# Marker position and the ratio of intrinsic mobilities

## Statement

A single layer of the silicide $M_aSi_b$ grows between a metal $M$ and silicon. An inert marker lies at the original $M$/Si interface. Let $L_S$ be the silicide thickness between the marker and the silicon, and $L_M$ the silicide thickness between the marker and the metal. Then

$$
\boxed{\frac{L_S}{L_M}=\frac{b\,D_M}{a\,D_{Si}}}
$$

Here $D_i=k_BT\,B_i$, where the intrinsic mobility $B_i$ is the drift velocity of species $i$ relative to the silicide lattice per unit thermodynamic force. The ratio $D_M/D_{Si}$ is therefore the ratio of intrinsic mobilities $B_M/B_{Si}$. With $L=L_S+L_M$, an equivalent form is

$$
\frac{L_S}{L}=\frac{b\,D_M}{b\,D_M+a\,D_{Si}} .
$$

## Premises and conventions

1. Growth is planar and isothermal, at constant pressure and constant cross-section. The $x$ axis points from the metal to the silicon.
2. $M_aSi_b$ is the only compound formed. The metal dissolves no silicon and the silicon dissolves no metal.
3. The homogeneity range of the silicide is so narrow that its composition is taken as $a:b$ and its volume per formula unit as a constant $\Omega$. The concentrations are $C_M=a/\Omega$ and $C_{Si}=b/\Omega$.
4. The marker neither diffuses nor reacts, does not obstruct the atoms, and moves with the silicide lattice at its own plane. The silicide thickness is zero at $t=0$.
5. Each species is driven by the gradient of its own chemical potential, without cross terms. The potential $\mu_M$ falls toward the silicon.
6. The ratio $D_M/D_{Si}$ at the marker plane does not change with time.

The flux $J_M$ is counted positive toward the silicon and $J_{Si}$ positive toward the metal. Both are numbers of atoms per area and time, relative to the lattice at the marker.

## Proof

### Step 1: atoms counted on each side of the marker

At $t=0$ there is no metal atom on the silicon side of the marker. Metal atoms reach that side by crossing the marker plane. Since the silicon dissolves no metal, all of them reside in the silicide there. That silicide contains $L_S/\Omega$ formula units per area, each with $a$ metal atoms, so

$$
\frac{a\,L_S}{\Omega}=\int_0^t J_M\,dt' .
$$

The same count for silicon atoms on the metal side, with $b$ silicon atoms per formula unit, gives

$$
\frac{b\,L_M}{\Omega}=\int_0^t J_{Si}\,dt' .
$$

Division yields

$$
\frac{L_S}{L_M}=\frac{b}{a}\;\frac{\int_0^t J_M\,dt'}{\int_0^t J_{Si}\,dt'} .\tag{1}
$$

The marker moves with the lattice, so the fluxes across it are the lattice-frame fluxes that the mobilities describe.

### Step 2: fluxes at the marker

A flux is concentration times drift velocity. The force on species $i$ is $-d\mu_i/dx$, and $B_i=D_i/k_BT$. With the sign conventions above,

$$
J_M=-\frac{C_MD_M}{k_BT}\frac{d\mu_M}{dx},\qquad
J_{Si}=+\frac{C_{Si}D_{Si}}{k_BT}\frac{d\mu_{Si}}{dx}.\tag{2}
$$

At constant temperature and pressure the Gibbs–Duhem relation reads

$$
C_M\frac{d\mu_M}{dx}+C_{Si}\frac{d\mu_{Si}}{dx}=0 .\tag{3}
$$

Since $\mu_M$ falls toward the silicon, $\mu_{Si}$ rises in that direction, and both fluxes in (2) are positive. Inserting (3) into the first flux gives

$$
J_M=\frac{D_M}{k_BT}\,C_{Si}\frac{d\mu_{Si}}{dx}
=\frac{D_M}{D_{Si}}\,J_{Si}.\tag{4}
$$

The concentrations have cancelled from the flux ratio.

### Step 3: thickness ratio

By premise 6 the factor $D_M/D_{Si}$ in (4) can be taken out of the time integral:

$$
\int_0^t J_M\,dt'=\frac{D_M}{D_{Si}}\int_0^t J_{Si}\,dt' .
$$

Substitution into (1) gives the boxed result. The factor $b/a$ comes from the atom count per formula unit, and the factor $D_M/D_{Si}$ from the fluxes. $\blacksquare$

If $D_{Si}/D_M\to0$, then $L_S/L\to1$ and the marker lies at the metal interface. If $D_M/D_{Si}\to0$, then $L_S/L\to0$ and it lies at the silicon interface. The marker is thus found next to the reactant whose atoms move.

The thickness fraction $L_S/L$ is plotted against the mobility ratio $D_M/D_{Si}$ for three fixed compositions, $M_2Si$, $MSi$ and $MSi_2$. Each curve rises from the silicon-interface limit toward the metal-interface limit and crosses the middle of the layer at $D_M/D_{Si}=a/b$. At equal mobility ratio, the marker lies farther from the silicon in the silicide richer in silicon.

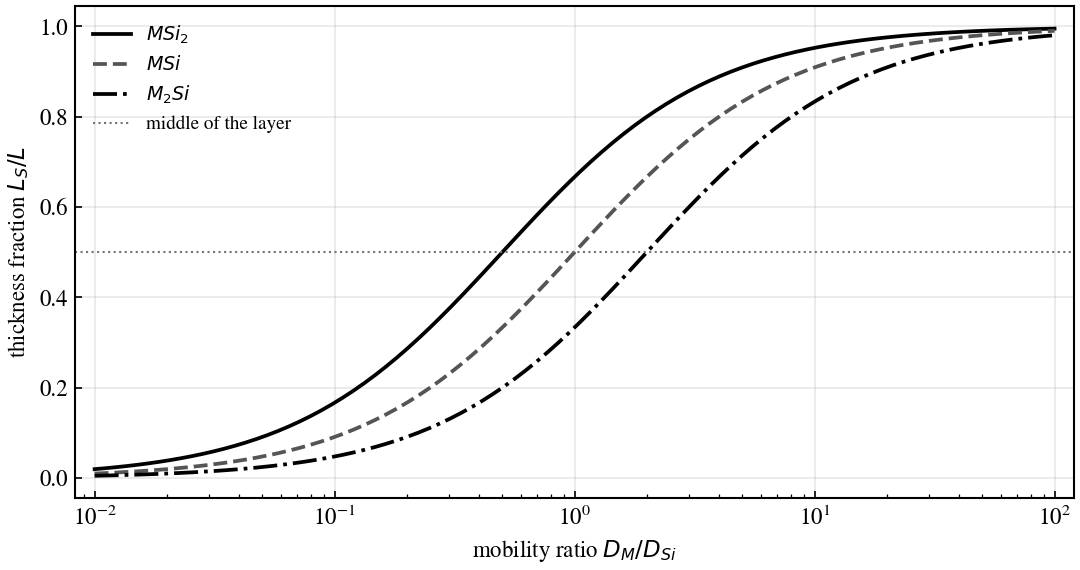

## Explicit growth law

The two thicknesses follow separately under three further premises: $D_M$ and $D_{Si}$ are constant through the layer, no lattice planes are created or removed inside it, and both interfaces are in local equilibrium.

Let $g>0$ be the Gibbs energy released when one formula unit forms from pure $M$ and pure Si, whose chemical potentials are $\mu_M^0$ and $\mu_{Si}^0$. Throughout the silicide,

$$
a\mu_M+b\mu_{Si}=a\mu_M^0+b\mu_{Si}^0-g .
$$

At the metal interface $\mu_M=\mu_M^0$. At the silicon interface $\mu_{Si}=\mu_{Si}^0$, hence $\mu_M=\mu_M^0-g/a$ there. The potential $\mu_M$ drops by $g/a$ across the layer. The fixed composition permits no storage of atoms, so the flux is uniform and the drop is linear. With $C_M=a/\Omega$ and (4),

$$
J_M=\frac{D_M\,g}{\Omega k_BT\,L},\qquad
J_{Si}=\frac{D_{Si}\,g}{\Omega k_BT\,L}.
$$

Differentiating the atom counts of Step 1 gives

$$
\frac{dL_S}{dt}=\frac{g}{k_BT}\frac{D_M}{a\,L},\qquad
\frac{dL_M}{dt}=\frac{g}{k_BT}\frac{D_{Si}}{b\,L}.
$$

Their sum is $dL/dt=K/L$, and with $L(0)=0$ it integrates to

$$
L^2=2Kt,\qquad K=\frac{g}{k_BT}\left(\frac{D_M}{a}+\frac{D_{Si}}{b}\right).
$$

Both parts grow as $\sqrt t$, and their ratio is again $bD_M/(aD_{Si})$. The driving energy $g$ sets the rate of growth but cancels from the marker position.

## Conversion to Fick coefficients

Intrinsic coefficients $\mathcal D_i$ can instead be defined by concentration gradients, for a small nonzero composition gradient within the homogeneity range:

$$
J_M=-\mathcal D_M\frac{dC_M}{dx},\qquad
J_{Si}=+\mathcal D_{Si}\frac{dC_{Si}}{dx}.
$$

Let $V_M$ and $V_{Si}$ be the partial volumes per atom, both taken as positive. Differentiating $C_MV_M+C_{Si}V_{Si}=1$ and using $C_M\,dV_M+C_{Si}\,dV_{Si}=0$ gives

$$
V_M\,dC_M+V_{Si}\,dC_{Si}=0 .
$$

Therefore

$$
\frac{J_M}{J_{Si}}=\frac{V_{Si}\,\mathcal D_M}{V_M\,\mathcal D_{Si}},
\qquad
\frac{L_S}{L_M}=\frac{b\,V_{Si}\,\mathcal D_M}{a\,V_M\,\mathcal D_{Si}} .
$$

Comparison with (4) gives $\mathcal D_M/\mathcal D_{Si}=(V_M/V_{Si})\,D_M/D_{Si}$. The two conventions give equal ratios when the partial volumes are equal.

## Numerical illustration: implanted Ar marker in TiSi₂

Consider a model TiSi₂ layer grown between Ti and Si, with implanted Ar at the original interface serving as the marker. The Ar is assumed to satisfy premise 4, and the depth readings are set for this model. The layer is 120 nm thick, and the marker lies 15 nm from the silicon interface. Hence

$$
L_S=15\ \text{nm},\qquad L_M=L-L_S=105\ \text{nm}.
$$

For TiSi₂, $a=1$ and $b=2$. Solving the boxed result for the mobility ratio gives

$$
\frac{D_{Ti}}{D_{Si}}=\frac{a}{b}\,\frac{L_S}{L_M}
=\frac12\,\frac{L_S}{L-L_S}=0.0714.
$$

An assumed error of ±3 nm in the marker depth, at fixed $L$, changes $L_S$ and $L_M$ by opposite amounts. The expression increases with $L_S$, so the ratio lies between 0.0556 and 0.0882. Throughout this interval silicon is the more mobile species in the model layer.